# Plan: how large are the tunnelling loops at 212.8 K?

**Goal.** Calculate the typical size of a proton's quantum paths at the temperature where the usual approximation makes that size infinite.

**Background.** The model is a proton without friction on a smooth barrier, 0.4 eV high, with its top at $x=0$. In quantum statistics, a particle at temperature $T$ is described by summing over closed paths in "imaginary time". Each lasts $\beta\hbar=\hbar/kT$, with $k$ Boltzmann's constant, and counts with weight $e^{-S/\hbar}$, where $S$ is its action. One path stays at the top, with action $S_{top}$. The others considered here swing out to a distance $A$ and back, once around. I call them loops.

Swinging costs kinetic energy but saves potential energy. Cooling gives the loop more time, so it can move more slowly and the cost falls. For small loops, cost and saving balance at $T_c=212.8$ K.

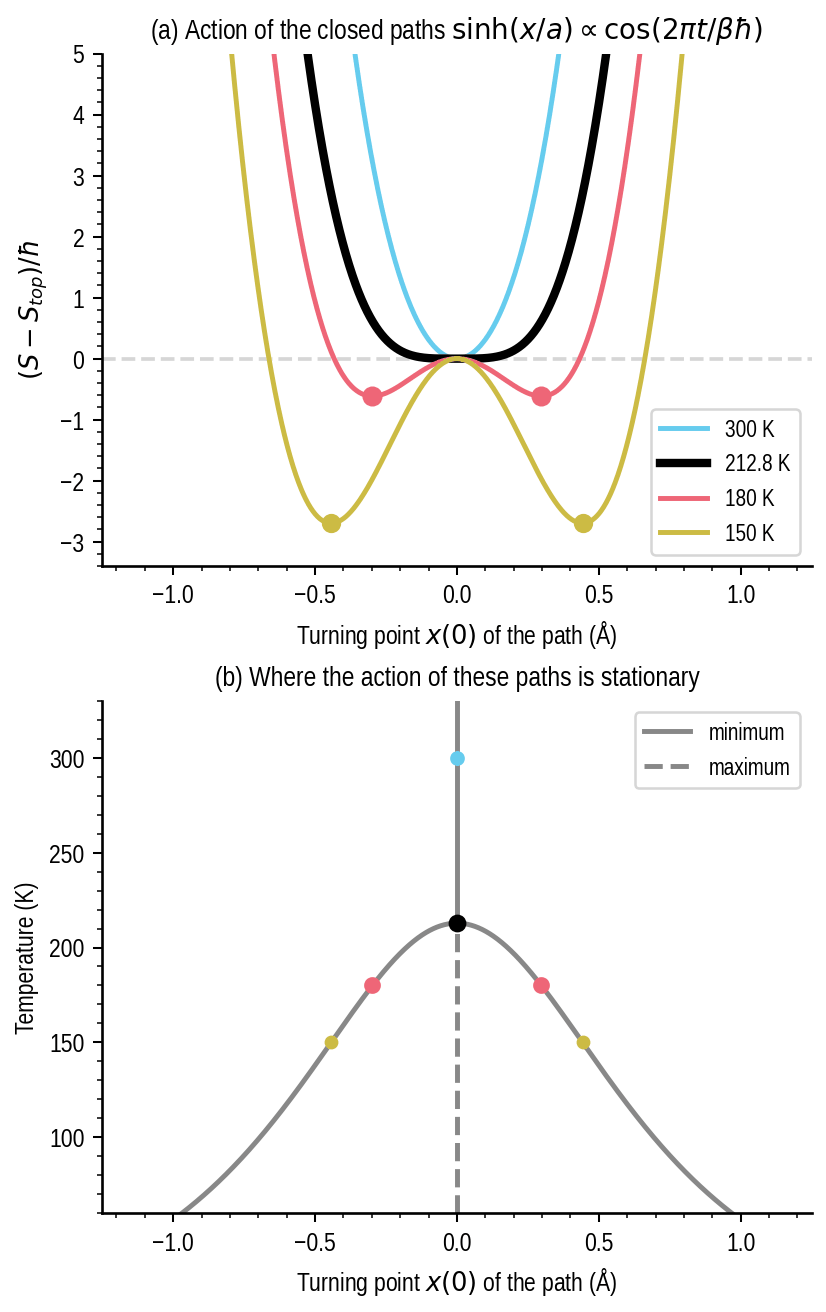

**What the curves already tell us.** In panel (a), compare the light blue and black curves at the centre. The blue one is a bowl: like a spring, it resists even a small swing. The black one has a flat floor, so the spring constant is zero. An approximation that keeps only the spring term would let loops grow without limit here.

But follow the black curve outwards. Its walls rise, and from 0.25 to 0.5 Å its height grows more than tenfold, where a parabola would grow fourfold. The main term is therefore close to $A^4$, and it holds the loops in. Now read off where each curve reaches 1, the height at which a loop's weight has dropped to $1/e$. The black distance is only about twice the blue one. Call the black distance $A_1$; the plan uses it twice.

**Step 1: choose the temperatures.** For small loops the spring term is

$$\frac{S-S_{top}}{\hbar}\approx 10.9\left(\frac{A}{0.5\ \text{Å}}\right)^2\left(\frac{T}{T_c}-\frac{T_c}{T}\right).$$

Put in your $A_1$ and ask when this equals 1. The answer is roughly 20 K above $T_c$. Closer than that, the $A^4$ term matters as much as the spring, so the points should be densest there: 300, 250, 235, 225, 215 and 212.8 K, then 205, 180 and 150 K on the cold side.

**Step 2: average over the loops.** A loop can be started at any moment of its swing without changing its action. The left and right halves of panel (a) show the same loops, started half a period apart. All starting moments together form a ring whose circumference, for small loops, is proportional to $A$. So calculate

$$\langle A^2\rangle=\frac{\int_0^\infty A^3e^{-(S-S_{top})/\hbar}\,dA}{\int_0^\infty A\,e^{-(S-S_{top})/\hbar}\,dA},$$

once with the full curves and, above $T_c$, once with the spring term alone.

**Predictions.** The spring-only result should grow as $1/(T-T_c)$ close to $T_c$. The full result should stay finite. For a pure $A^4$ wall, the integrals give $\sqrt{\langle A^2\rangle}=A_1/\pi^{1/4}$ at $T_c$, about three quarters of your reading.

Set that beside the black dot in panel (b). The *best* loop at $T_c$ has size zero, while the *typical* loop does not. The fork in panel (b) is sharp, but the average should pass through it smoothly. The pink minima in (a) support this: their depth of about 0.6 favours the best loop over the resting path by only $e^{0.6}\approx1.8$. At 150 K, read the yellow depth and do the same sum; there the preference is strong.

**Step 3: let the loops change shape.** The curves compare one family of paths, and "minimum" in panel (b) means minimum within that family. Next, add faster wiggles to the loops and repeat the average at $T_c$. Leave out one change: shifting the whole path to one side. That lowers the action even at 300 K, because it is the direction of escape, and it needs separate treatment.

**How to decide.** Summing over the wiggles multiplies the weight of each loop size by a factor. If this factor is nearly the same for all sizes that matter, it cancels in $\langle A^2\rangle$, and the black curve alone gives the typical size. The later calculation of the escape rate still needs the factor, but one value serves for every loop. If the factor varies with $A$, that calculation must find it size by size.